\subsection*{Problem}

Model NH$_3$ as a pyramid of classical point masses, $m_{\mathrm N}=14.003$~amu and $m_{\mathrm H}=1.008$~amu, with point group $C_{3v}$. Assume an H--N--H angle $\theta$ with $\cos\theta=-0.25$. For small bond extensions $r_0,r_1,r_2$ take the potential
\begin{equation}
U=\frac f2\sum_j r_j^2+f'\sum_{i<j}r_ir_j ,
\end{equation}
with assumed constants $f=650$~N/m and $f'=5$~N/m and no bending term.

(a) Derive the irreducible representations (irreps) of a finite group $G$ from those of a normal subgroup $N$ of prime index $p$; specialise to $p=2$.

(b) Obtain the characters of $C_{3v}$ from $C_3$.

(c) Classify the vibrations.

(d) Find the stretching wavenumbers of the model.

\subsection*{Solution}

Representations are complex. On a group $H$ put $\langle X,Y\rangle_H=|H|^{-1}\sum_{g\in H}X(g)^*Y(g)$. Irreducible characters are orthonormal, so $\langle X,X\rangle_H$ is the sum of the squared multiplicities in $X$. Frobenius reciprocity: an irrep $\psi$ of $G$ occurs in the representation induced from an irrep $\chi$ of $N$ as often as $\chi$ occurs in $\psi|_N$.

\paragraph{(a) Induction.}
Fix $s\notin N$; the coset $sN$ generates the cyclic group $G/N$. Let an irrep of $N$ with character $\chi$ act on a space $V$ of dimension $d$. Its conjugates are $\chi_j(n)=\chi(s^{-j}ns^j)$, $j=0,\dots,p-1$.

The induced representation acts on $\bigoplus_j s^jV$. Since $ns^j=s^j(s^{-j}ns^j)$, an element $n\in N$ keeps block $j$ in place, with trace $\chi_j(n)$. An element outside $N$ moves every block. The induced character and its norm are therefore
\begin{equation}
\Theta(g)=\begin{cases}\sum_j\chi_j(g),&g\in N,\\ 0,&g\notin N,\end{cases}
\qquad
\langle\Theta,\Theta\rangle_G=\frac1p\sum_{i,j}\langle\chi_i,\chi_j\rangle_N .
\end{equation}
The conjugates form an orbit of $G/N$, whose length divides $p$. Two cases result.

\emph{All conjugates distinct.} The norm is $1$. The $p$ conjugates induce one and the same irrep, of dimension $pd$, whose character vanishes outside $N$.

\emph{Self-conjugate $\chi$.} The norm is $p$, and $\Theta|_N=p\chi$. Let the irrep $\psi$ occur $\mu\ge1$ times in $\Theta$; reciprocity gives $\psi|_N=\mu\chi$. Let $\varepsilon$ be the one-dimensional character with $\varepsilon|_N=1$ and $\varepsilon(s)=e^{2\pi i/p}$. If $\varepsilon^l\psi=\psi$ for some $0<l<p$, then $\psi$ vanishes outside $N$ and $1=\langle\psi,\psi\rangle_G=\mu^2/p$, impossible for a prime. So the $p$ characters $\varepsilon^l\psi$ are distinct. Each occurs $\mu$ times, because $\varepsilon\Theta=\Theta$. Hence $p\mu^2\le p$, so $\mu=1$ and
\begin{equation}
\Theta=\sum_{l=0}^{p-1}\varepsilon^l\psi,\qquad \psi|_N=\chi .
\end{equation}
Thus $\chi$ extends to $p$ irreps of dimension $d$.

By reciprocity every irrep of $G$ occurs in some $\Theta$, so the list is complete.

For $p=2$, $\varepsilon$ is the sign character, equal to $-1$ outside $N$. A self-conjugate irrep extends to two irreps, $\psi$ and $\varepsilon\psi$; a conjugate pair induces one irrep $\Theta$ of dimension $2d$. Their multiplicities $a_+$, $a_-$ and $a_\Theta$ in a character $X$ of $G$ follow from splitting the sum over the two cosets, and from reciprocity:
\begin{equation}\label{eq:mult}
a_\pm=\frac12\Big[\langle\chi,X\rangle_N\pm\frac1{|N|}\sum_{g\notin N}\psi(g)^*X(g)\Big],
\qquad a_\Theta=\langle\chi,X\rangle_N .
\end{equation}

\paragraph{(b) Characters.}
Take $N=C_3=\{e,C,C^2\}$ and $s=\sigma$, a vertical mirror. The irreps of $C_3$ are $\chi^{(k)}(C)=w^k$, with $w=e^{2\pi i/3}$ and $k=0,\pm1$. Since $\sigma^{-1}C\sigma=C^{-1}$, conjugation sends $k$ to $-k$. So $k=0$ extends to $A_1$ and $A_2=\varepsilon A_1$. The pair $k=\pm1$ induces $E$, with $\Theta(C)=w+w^*=-1$:
\begin{equation}
\begin{array}{c|rrr}
 & e & 2C_3 & 3\sigma_v\\ \hline
A_1 & 1 & 1 & 1\\
A_2 & 1 & 1 & -1\\
E & 2 & -1 & 0
\end{array}
\end{equation}

\paragraph{(c) Vibrations.}
The character of the atomic displacements is the number of unmoved atoms times the trace of the $3\times3$ matrix of the operation. On the three classes this gives $(12,0,2)$. Subtracting translations, $(3,0,1)$, and rotations, $(3,0,-1)$, leaves $X=(6,0,2)$.

Then $\langle\chi^{(k)},X\rangle_N=2$ for each $k$. With $\psi=A_1$ the coset term in \eqref{eq:mult} is $3\cdot2/3=2$, so $a_\pm=(2\pm2)/2$ and $a_\Theta=2$:
\begin{equation}
\Gamma_{\mathrm{vib}}=2A_1\oplus2E .
\end{equation}

\paragraph{(d) Stretching modes.}
Let $\mathbf u_j$ be the equilibrium unit vector from nitrogen to hydrogen $j$. In terms of the atomic displacements, $r_j=\mathbf u_j\cdot(\mathbf x_j-\mathbf x_{\mathrm N})$. Write $\partial U/\partial r_j=(\Phi r)_j$, where $\Phi$ has diagonal entries $f$ and off-diagonal entries $f'$. Newton's equations,
\begin{equation}
m_{\mathrm H}\ddot{\mathbf x}_j=-(\Phi r)_j\,\mathbf u_j,\qquad
m_{\mathrm N}\ddot{\mathbf x}_{\mathrm N}=\sum_j(\Phi r)_j\,\mathbf u_j ,
\end{equation}
combine to
\begin{equation}
\ddot r=-K\Phi r,\qquad
K_{ij}=\frac{\delta_{ij}}{m_{\mathrm H}}+\frac{\mathbf u_i\cdot\mathbf u_j}{m_{\mathrm N}} ,
\end{equation}
with $\mathbf u_i\cdot\mathbf u_j=\cos\theta$ for $i\ne j$.

Let $C$ send bond $j$ to $j+1$ and $\sigma$ send $j$ to $-j$, modulo $3$. The vectors with components $(v_k)_j=w^{-kj}/\sqrt3$ obey
\begin{equation}
Cv_k=w^kv_k,\qquad \sigma v_k=v_{-k}.
\end{equation}
So $v_0$ carries $A_1$, while $v_1$ and $v_{-1}=\sigma v_1$ span the two blocks of the induced irrep $E$.

A $3\times3$ matrix with diagonal entries $a$ and off-diagonal entries $b$ has eigenvalue $a+2b\cos(2\pi k/3)$ on $v_k$. Both $K$ and $\Phi$ have this form. The squared angular frequencies, eigenvalues of $K\Phi$, are therefore
\begin{align}
\omega_{A_1}^2&=(f+2f')\Big(\frac1{m_{\mathrm H}}+\frac{1+2\cos\theta}{m_{\mathrm N}}\Big),\\
\omega_E^2&=(f-f')\Big(\frac1{m_{\mathrm H}}+\frac{1-\cos\theta}{m_{\mathrm N}}\Big).
\end{align}
With $(1\,\mathrm{N\,m^{-1}\,amu^{-1}})^{1/2}=24.54\,\mathrm{ps^{-1}}$,
\begin{align}
\omega_{A_1}&=\big(660\,\mathrm{N\,m^{-1}}\times1.0278\,\mathrm{amu^{-1}}\big)^{1/2}=639.1\,\mathrm{ps^{-1}},\\
\omega_E&=\big(645\,\mathrm{N\,m^{-1}}\times1.0813\,\mathrm{amu^{-1}}\big)^{1/2}=648.1\,\mathrm{ps^{-1}}.
\end{align}
The model's wavenumbers $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light, are
\begin{equation}
\tilde\nu_{A_1}=3393\,\mathrm{cm^{-1}},\qquad
\tilde\nu_E=3441\,\mathrm{cm^{-1}} .
\end{equation}
The doubly degenerate $E$ stretch lies 48~cm$^{-1}$ above the $A_1$ stretch. The remaining vibrations, $A_1\oplus E$, leave every $r_j$ zero and have zero frequency in this model.

The coupling $f'$ decides the order of the two stretches, as the plot of their wavenumbers at fixed $f=650$~N/m and $\cos\theta=-0.25$ shows. At $f'=0$ the motion of the nitrogen atom alone puts $E$ above $A_1$; increasing $f'$ raises $A_1$ through the factor $f+2f'$ and lowers $E$ through $f-f'$. The curves cross at $f'=11.1$~N/m, so the assumed 5~N/m lies on the side where $E$ is still the higher stretch.

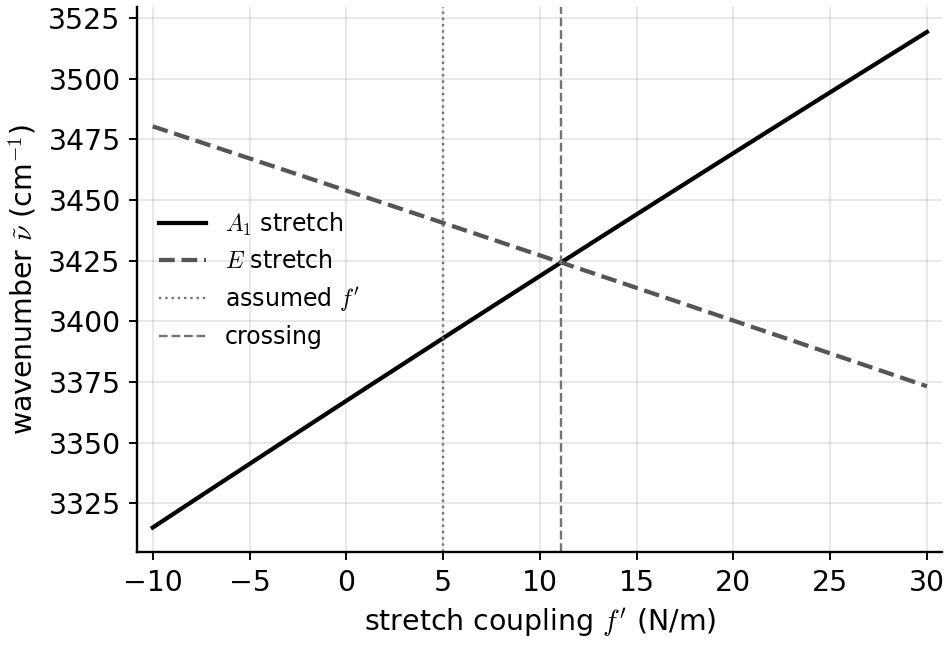

